# Is the read bump of an SRAM cell still given by the resistor divider on a bitline with just 16 cells?

I am modelling a read of a six-transistor SRAM cell on a short local bitline with 16 cells. The bitline is precharged to $V_{DD}$ = 800 mV, the precharge device turns off, and the word line opens the access transistor to the node that stores 0. I want to know how high that node rises.

All the following values are assumed parameters of a model cell:

- access transistor: a resistor $R_a$ = 20 kΩ
- pull-down transistor: a resistor $R_d$ = 10 kΩ
- storage node: $C$ = 0.4 fF
- bitline: 0.05 fF per cell, which makes $C_B$ = 0.800 fF in all
- design limit for the 0 node: $V_{\rm lim}$ = 220 mV

Can I treat the bitline as a source at $V_{DD}$ and use the divider formed by $R_a$ and $R_d$? My $C_B$ is just 2.0 times $C$. If the divider fails, what replaces it, and does my cell meet the limit?

---

## Answer

No: with your values the divider overestimates the peak by 36.8 %, and it rejects a cell that meets your limit. I will first do the calculation the **wrong** way, with the bitline as an ideal source, and then find the fault and repair it.

The premises are the same throughout. The resistances and capacitances are constant, and both capacitors are connected to ground. The opposite storage node stays high, so the pull-down of the 0 node stays on and its pull-up stays off. The unselected cells contribute capacitance but no current. The word line switches on as a step at $t=0$, couples no charge into the node, and stays on past the peak. All numbers below belong to this model.

Write $V(t)$ for the voltage of the storage node and $V_B(t)$ for that of the bitline, with $V(0)=0$ and $V_B(0)=V_{DD}$. Define three rates,

$$a=\frac{1}{R_aC},\qquad d=\frac{1}{R_dC},\qquad b=\frac{1}{R_aC_B},$$

and the abbreviations

$$\lambda=a+d,\qquad k=\frac{a}{\lambda}=\frac{R_d}{R_a+R_d},\qquad \varepsilon=\frac{C}{C_B}.$$

For your cell $a$ = 125 ns⁻¹, $d$ = 250 ns⁻¹, $b$ = 62.5 ns⁻¹, $k$ = 0.333 and $\varepsilon$ = 0.500.

### 1. The wrong attempt

**The argument in this section is wrong, and so is its result.** Its equations carry a W.

"The bitline has been precharged to the supply voltage, so it acts as the supply:

$$V_B(t)=V_{DD}\quad\text{for all }t\ge 0. \tag{W1}$$

The current through the access resistor either charges the node or leaves through the pull-down:

$$C\frac{dV}{dt}=\frac{V_{DD}-V}{R_a}-\frac{V}{R_d}. \tag{W2}$$

This reads $dV/dt=aV_{DD}-\lambda V$, and the solution that starts from zero is

$$V(t)=kV_{DD}\left(1-e^{-\lambda t}\right). \tag{W3}$$

The node rises monotonically with the time constant $1/\lambda$, so the height of the disturbance is the level that it approaches:

$$V_{\rm peak}=kV_{DD}=V_{DD}\frac{R_d}{R_a+R_d}.\qquad\textbf{(wrong)} \tag{W4}$$

That is 267 mV, above the limit of 220 mV. The cell fails, and to meet the limit $R_d$ must be lowered to $R_aV_{\rm lim}/(V_{DD}-V_{\rm lim})$ = 7.59 kΩ."

From here on I write $V_{\rm div}=kV_{DD}$ for the divider value, to keep it apart from the true peak.

### 2. The symptom: the charge does not add up

The result (W4) does not contain $C_B$. It promises the same disturbance from a bitline of vanishing capacitance, which has no charge to deliver. This suggests counting the charge.

Once the precharge device is off, the whole supply for the read is the charge on the bitline, $Q_0=C_BV_{DD}$ = 0.640 fC. According to (W3), the charge that has crossed the access resistor by the time $t$ is

$$Q(t)=\int_0^t\frac{V_{DD}-V(t')}{R_a}\,dt'=\frac{V_{DD}}{R_a}\left[(1-k)\,t+\frac{k}{\lambda}\left(1-e^{-\lambda t}\right)\right].$$

This grows without bound. It equals $Q_0$ at $t$ = 22.7 ps, and after that the attempt spends charge that the bitline never had.

The contradiction already matters during the rise. In (W3) the node reaches nine tenths of its final level at $t=(\ln 10)/\lambda$ = 6.14 ps. Using $1/(R_a\lambda)=kC$, the fraction of the bitline charge spent by then is

$$\frac{Q}{Q_0}=k\varepsilon\left[(1-k)\ln 10+\frac{9k}{10}\right],$$

which is 30.6 % for your cell. A capacitor that loses this fraction of its charge loses the same fraction of its voltage, here 245 mV. The attempt assumed that it loses none.

A second check uses charge sharing. At a peak of $V$ the access current balances the pull-down current, so $V_B>V$ at that moment. The total charge cannot have grown, since the pull-down removes charge and nothing supplies it. Hence $C_BV_{DD}\ge C_BV_B+CV>(C_B+C)V$, or

$$V_{\rm peak}<V_{DD}\frac{C_B}{C_B+C}.$$

The divider value breaks this bound when $C_B<CR_d/R_a$, which with your capacitance per cell means fewer than 4 cells. At 16 cells the bound is 533 mV and (W4) passes it. Passing this bound therefore does not clear the attempt, which has already failed the charge count above.

### 3. The faulty line

The fault is **(W1)**, which turns an initial condition into a constraint for all times. Lines (W2) to (W4) follow correctly from it.

The bitline is a floating capacitor, and the current that enters the cell is the current that discharges it. At $t=0$ that current is $V_{DD}/R_a$, so the bitline starts to fall at the rate $bV_{DD}$ = 50 mV/ps. Writing (W1) amounts to setting $b=0$.

To judge that step, compare the initial discharge rate of the bitline with the rate at which the node responds:

$$\frac{b}{\lambda}=k\,\frac{C}{C_B}.$$

In your cell this ratio is 0.167. At its initial slope the bitline would lose that fraction of its voltage in a single time constant of the node, so the two voltages have to be solved for together.

### 4. The mended derivation

Apply Kirchhoff's current law to both nodes:

$$C_B\frac{dV_B}{dt}=-\frac{V_B-V}{R_a},\qquad C\frac{dV}{dt}=\frac{V_B-V}{R_a}-\frac{V}{R_d}.$$

In terms of the rates,

$$\frac{d}{dt}\begin{pmatrix}V_B\\V\end{pmatrix}=\begin{pmatrix}-b&b\\a&-(a+d)\end{pmatrix}\begin{pmatrix}V_B\\V\end{pmatrix}. \tag{1}$$

**Decay rates.** A solution proportional to $e^{-st}$ requires $(s-b)(s-a-d)-ab=0$, that is,

$$p(s)=s^2-(a+b+d)\,s+bd=0,$$

with the roots

$$s_{1,2}=\frac{a+b+d\mp\sqrt{(a+b+d)^2-4bd}}{2}. \tag{2}$$

The discriminant equals $(a+d-b)^2+4ab>0$, so the roots are real and distinct. Their sum $a+b+d$ and their product $bd$ are positive, so both roots are positive. Since $p(b)=-ab<0$, the rate $b$ lies between them:

$$0<s_1<b<s_2.$$

**Waveforms.** Each voltage is a combination of $e^{-s_1t}$ and $e^{-s_2t}$, fixed by its initial value and slope. From (1), the node starts at 0 with slope $aV_{DD}$, and the bitline starts at $V_{DD}$ with slope $-bV_{DD}$. Therefore

$$V(t)=\frac{aV_{DD}}{s_2-s_1}\left(e^{-s_1t}-e^{-s_2t}\right), \tag{3}$$

$$V_B(t)=\frac{V_{DD}}{s_2-s_1}\left[(s_2-b)\,e^{-s_1t}+(b-s_1)\,e^{-s_2t}\right]. \tag{4}$$

Both coefficients in (4) are positive, so the bitline falls monotonically. The node voltage (3) starts with the same value and slope as (W3), but it returns to zero: the disturbance is a pulse.

**Peak.** Setting $dV/dt=0$ gives $s_1e^{-s_1t}=s_2e^{-s_2t}$, which has the single solution

$$t_p=\frac{\ln(s_2/s_1)}{s_2-s_1}. \tag{5}$$

This is the maximum, because $V$ is positive for $t>0$ and vanishes both at the start and at infinity. At this time $e^{-s_2t_p}=(s_1/s_2)\,e^{-s_1t_p}$, so the bracket in (3) becomes $e^{-s_1t_p}(s_2-s_1)/s_2$. Inserting (5) in the remaining exponential gives

$$\boxed{\,V_{\rm peak}=\frac{V_{DD}}{R_aC\,s_2}\left(\frac{s_1}{s_2}\right)^{s_1/(s_2-s_1)}} \tag{6}$$

**The charge count, repeated.** The total charge that leaves through the pull-down is now

$$\int_0^\infty\frac{V}{R_d}\,dt=\frac{aV_{DD}}{R_d\,s_1s_2}=\frac{aV_{DD}}{R_d\,bd}=C_BV_{DD}.$$

This is the charge that the bitline held at the start, so the symptom has gone.

**The long bitline.** For $C_B\to\infty$ we have $b\to0$, hence $s_1\to0$ and $s_2\to\lambda$. The power in (6) tends to 1, because $x\ln x\to0$ as $x\to0$. What remains is

$$V_{\rm peak}\to\frac{aV_{DD}}{\lambda}=V_{DD}\frac{R_d}{R_a+R_d}.$$

The wrong attempt thus computed the limit of an infinite bitline capacitance.

### 5. The size of the error

The sign of the error follows from the second row of (1). At the peak no current flows into $C$, so $a(V_B-V)=dV$, where $dV$ is the product of the rate $d$ and the voltage. This gives

$$V_{\rm peak}=k\,V_B(t_p). \tag{7}$$

The divider ratio does hold at that instant, but it acts on the voltage that is left on the bitline. Since $V_B(t_p)<V_{DD}$, the ideal source overestimates the peak for every finite $C_B$ in this model, by the fraction

$$\frac{V_{\rm div}}{V_{\rm peak}}-1=\frac{V_{DD}}{V_B(t_p)}-1.$$

For your cell, (2) gives $s_1$ = 39.2 ns⁻¹ and $s_2$ = 398 ns⁻¹, and (5) puts the peak at $t_p$ = 6.46 ps. By then the bitline has given up 0.172 fC. Of this, 0.0780 fC sits on the storage node and 0.0942 fC has gone through the pull-down.

Relation (7) can be seen in the waveforms, plotted for your cell with $k$ = 0.333 and 16 cells on the bitline: the divided bitline voltage $kV_B(t)$ falls from $V_{\rm div}$ and crosses the node voltage (3) exactly at its peak. The node turns back there at 195 mV, below the limit of 220 mV. The wrong waveform (W3) starts with the same slope, but it runs through the limit toward its plateau at 267 mV.

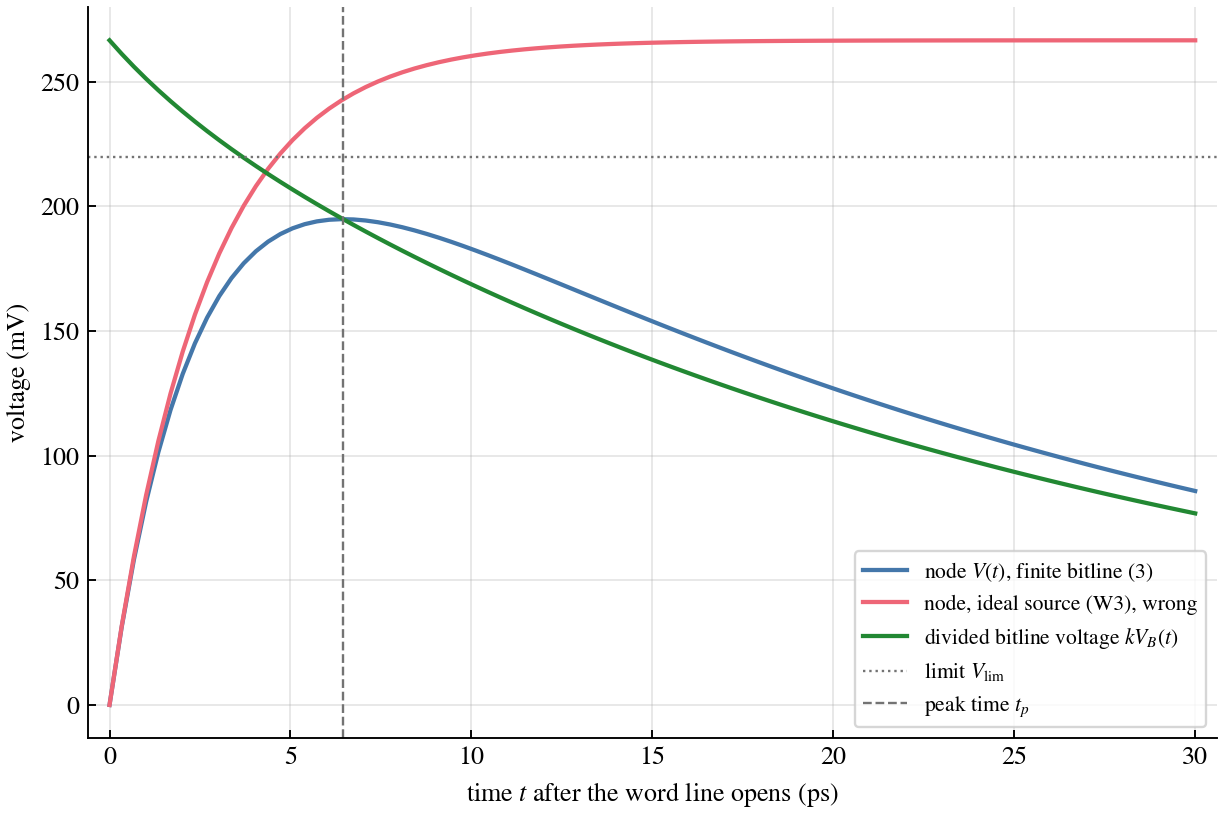

| | Ideal source (wrong) | Finite bitline |
|---|---|---|
| Node waveform | rises to a plateau | peaks and decays |
| Bitline voltage at the top | 800 mV | 585 mV |
| Highest node voltage | 267 mV | 195 mV |
| Limit of 220 mV | exceeded by 47 mV | met with 25 mV to spare |

**The slip adds 71.8 mV, or 36.8 % of the true peak.**

To see how this depends on the length of the bitline, put $u_i=s_i/\lambda$. The scaled rates solve

$$u^2-(1+k\varepsilon)\,u+k(1-k)\,\varepsilon=0,$$

and (6) becomes

$$\frac{V_{\rm peak}}{V_{\rm div}}=\frac{1}{u_2}\left(\frac{u_1}{u_2}\right)^{u_1/(u_2-u_1)}. \tag{8}$$

The relative error is thus fixed by $k$ and $\varepsilon$. Scaling both resistances by a common factor changes the time of the peak and leaves the error as it is. Keeping your cell and your capacitance per cell, (8) gives:

| Cells | $C_B/C$ | $V_{\rm peak}$ (mV) | Overestimate by (W4) (%) |
|---|---|---|---|
| 4 | 0.500 | 126 | 112 |
| 16 | 2 | 195 | 36.8 |
| 64 | 8 | 238 | 12.1 |
| 256 | 32 | 257 | 3.88 |

For small $\varepsilon$ the scaled rates are $u_1\simeq k(1-k)\varepsilon$ and $u_2\simeq1+k^2\varepsilon$. Expanding the logarithm of (8) to first order in these small terms gives

$$1-\frac{V_{\rm peak}}{V_{\rm div}}\simeq\varepsilon\left[k^2+k(1-k)\ln\frac{1}{k(1-k)\,\varepsilon}\right].$$

Because of the logarithm, the error vanishes more slowly than $C/C_B$. Solving (8) for an overestimate of 5 % gives $C_B/C$ = 23.6, which takes about 190 of your cells.

The error also carries into the sizing. Solving (6) for $V_{\rm peak}=V_{\rm lim}$ on your bitline gives $R_d$ = 12.5 kΩ, whereas the wrong attempt demanded 7.59 kΩ, a pull-down conductance 1.65 times as large. With $R_d$ = 10 kΩ as it stands, your model cell peaks at **195 mV** and meets the limit of 220 mV.